## Second harmonic from a reversible saturable contrast layer

**Lecturer:** A thin photochromic layer lies directly on a resist. The image has period $p$, and with $\theta=2\pi x/p$ its intensity is
$$I(\theta)=sI_s(1+m\cos\theta),\qquad s>0,\quad 0<m\le 1.$$
We want the coefficient of $\cos 2\theta$ in the transmitted intensity, because that term has period $p/2$.

**Student:** What does the film do?

**Lecturer:** Take a model spiropyran film with two states. The absorbing state is assumed to bleach at a rate $\kappa I$, and the transparent state to return thermally at a rate $k$. In the steady state the absorbing fraction $f$ obeys $k(1-f)=\kappa I f$. Hence $f=1/(1+I/I_s)$ with $I_s=k/\kappa$, and the absorbance is
$$A(I)=\frac{A_0}{1+I/I_s}.$$
Absorbance here is Napierian: the transmitted fraction is $e^{-A}$. We neglect reflection and work to first order in $A_0$. With $u=I/I_s$,
$$\frac{I_T}{I_s}=u-A_0\frac{u}{1+u}.$$
The setting is $s$ = 1 and $m$ = 0.8.

### Wrong attempt: the quadratic truncation

**Student:** This is my attempt, which you have already marked wrong. I expand the absorbance and stop at the quadratic term in intensity:
$$\frac{1}{1+u}\approx 1-u,\qquad \frac{I_T}{I_s}\approx u-A_0u+A_0u^2 .\tag{W}$$
The linear terms contain no $\cos2\theta$. In $u^2=s^2(1+m\cos\theta)^2$, the identity $\cos^2\theta=(1+\cos2\theta)/2$ gives
$$H_{\text{wrong}}=\tfrac12A_0I_s\,s^2m^2 .$$
In the setting this is 0.320 $A_0I_s$. **This answer is wrong.**

### The symptom

**Lecturer:** Compute the intensity your film absorbs at the centre of the bright fringe.

**Student:** There $u=s(1+m)$ = 1.80. My absorbed intensity is $A_0I_s(u-u^2)$, which is −1.44 $A_0I_s$. It is negative.

**Lecturer:** So your film adds light to the beam. The model forbids that: its absorbed intensity, $A_0I_s\,u/(1+u)$, lies between zero and $A_0I_s$. At the same point it is 0.643 $A_0I_s$.

### The faulty line

**Student:** The absorbance is weak, though. Surely that keeps the nonlinear terms under control?

**Lecturer:** Weak absorbance means small $A_0$, and that justified $e^{-A}\approx1-A$. Line (W) makes a second expansion, in $u$, and $A_0$ merely multiplies all of its terms. That expansion needs small $u$, and here $u$ reaches 1.80.

**Student:** But the quadratic term is the first to produce $\cos2\theta$. The later ones should be corrections.

**Lecturer:** Test the next one. It is $-A_0u^3$, and the part of $u^3$ that carries $\cos2\theta$ is $3s^3m^2\cos^2\theta$. Its contribution is therefore
$$-\tfrac32A_0I_s\,s^3m^2=-3s\,H_{\text{wrong}} .$$
At $s$ = 1 the "correction" is three times your answer, with the opposite sign.

**Student:** Then I'll keep adding terms.

**Lecturer:** The series for $1/(1+u)$ is geometric with ratio $-u$. Wherever $u\ge1$ its terms do not tend to zero, so it diverges at the bright fringe. Keep the fraction whole.

### The mended derivation

**Student:** How do I get a harmonic out of a fraction?

**Lecturer:** First write $u/(1+u)=1-1/(1+u)$, so that
$$\frac{I_T}{I_s}=u-A_0+\frac{A_0}{a+b\cos\theta},\qquad a=1+s,\quad b=sm .$$
Since $a>b>0$, we can define
$$q=\sqrt{a^2-b^2},\qquad r=\frac{a-q}{b}=\frac{b}{a+q}.$$
The two forms of $r$ agree because $(a-q)(a+q)=b^2$, and the second shows $0<r<1$. Adding and subtracting $1/r=(a+q)/b$ and $r=(a-q)/b$ gives
$$1+r^2=\frac{2ar}{b},\qquad 1-r^2=\frac{2qr}{b}.$$

**Student:** And what are those for?

**Lecturer:** For $0<r<1$, summing the geometric series in $-re^{i\theta}$ and taking the real part yields
$$1+2\sum_{n=1}^{\infty}(-r)^n\cos n\theta=\frac{1-r^2}{1+2r\cos\theta+r^2}.$$
Insert the two relations. The factor $2r/b$ cancels, and the right side becomes $q/(a+b\cos\theta)$. Therefore
$$\frac{1}{a+b\cos\theta}=\frac1q\left[1+2\sum_{n=1}^{\infty}(-r)^n\cos n\theta\right].$$
The term $u$ has no second harmonic, so the $n=2$ term gives
$$\boxed{H=\frac{2A_0I_s\,r^2}{\sqrt{a^2-b^2}}}$$

**Student:** The fundamental is still there. The pattern has period $p$, not $p/2$.

**Lecturer:** Make a second exposure of equal duration $\tau$, shifted by $p/2$. That replaces $\theta$ by $\theta+\pi$ and multiplies harmonic $n$ by $(-1)^n$. Assume that the film follows its steady-state law during each exposure and that the resist adds the two doses linearly. The odd harmonics cancel, and the total dose is
$$D=2\tau I_s\left\{s-A_0+\frac{A_0}{q}\left[1+2\sum_{j=1}^{\infty}r^{2j}\cos2j\theta\right]\right\}.$$
Its period is $p/2$, and its $\cos2\theta$ coefficient is $2\tau H$.

**Student:** Why not save time and switch both images on together?

**Lecturer:** If their intensities add, the film sees
$$sI_s(1+m\cos\theta)+sI_s(1-m\cos\theta)=2sI_s ,$$
which is uniform. No harmonic is left for the film to generate. The film has to respond to each image separately, and the resist then adds the results.

### The size of the error

**Student:** Fine. How far off was I?

**Lecturer:** Put in the setting:

| Quantity | Value |
|---|---|
| $q$ | 1.83 |
| $r$ | 0.209 |
| Correct $H/(A_0I_s)$ | 0.0475 |
| Wrong $H_{\text{wrong}}/(A_0I_s)$ | 0.320 |
| Excess $(H_{\text{wrong}}-H)/(A_0I_s)$ | 0.272 |

Your amplitude is too large by a factor of 6.73.

**Student:** Could a smaller $A_0$ rescue it?

**Lecturer:** Form the ratio, using $b/r=a+q$:
$$\frac{H_{\text{wrong}}}{H}=\frac{b^2q}{4r^2}=\frac{q(a+q)^2}{4}.$$
$A_0$ has dropped out. For small $s$ the ratio is $1+3s+O(s^2)$, so your formula is recovered as $s\to0$. The linear term $3s$ matches the cubic contribution we found earlier. Both exposures carry the same factor, so the error in the $\cos2\theta$ part of the total dose is also a factor of 6.73.

The two curves of amplitude against $s$ nearly coincide at the weak-intensity end and separate as $s$ grows, here with $m$ = 0.8 held fixed and both amplitudes divided by $A_0I_s$. The correct $H$ passes through a maximum and then falls, while your $H_{\text{wrong}}$ keeps rising as $s^2$.

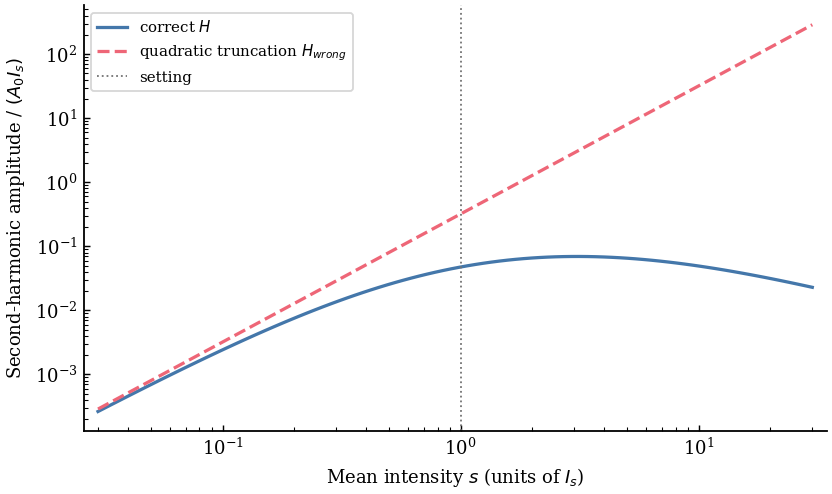

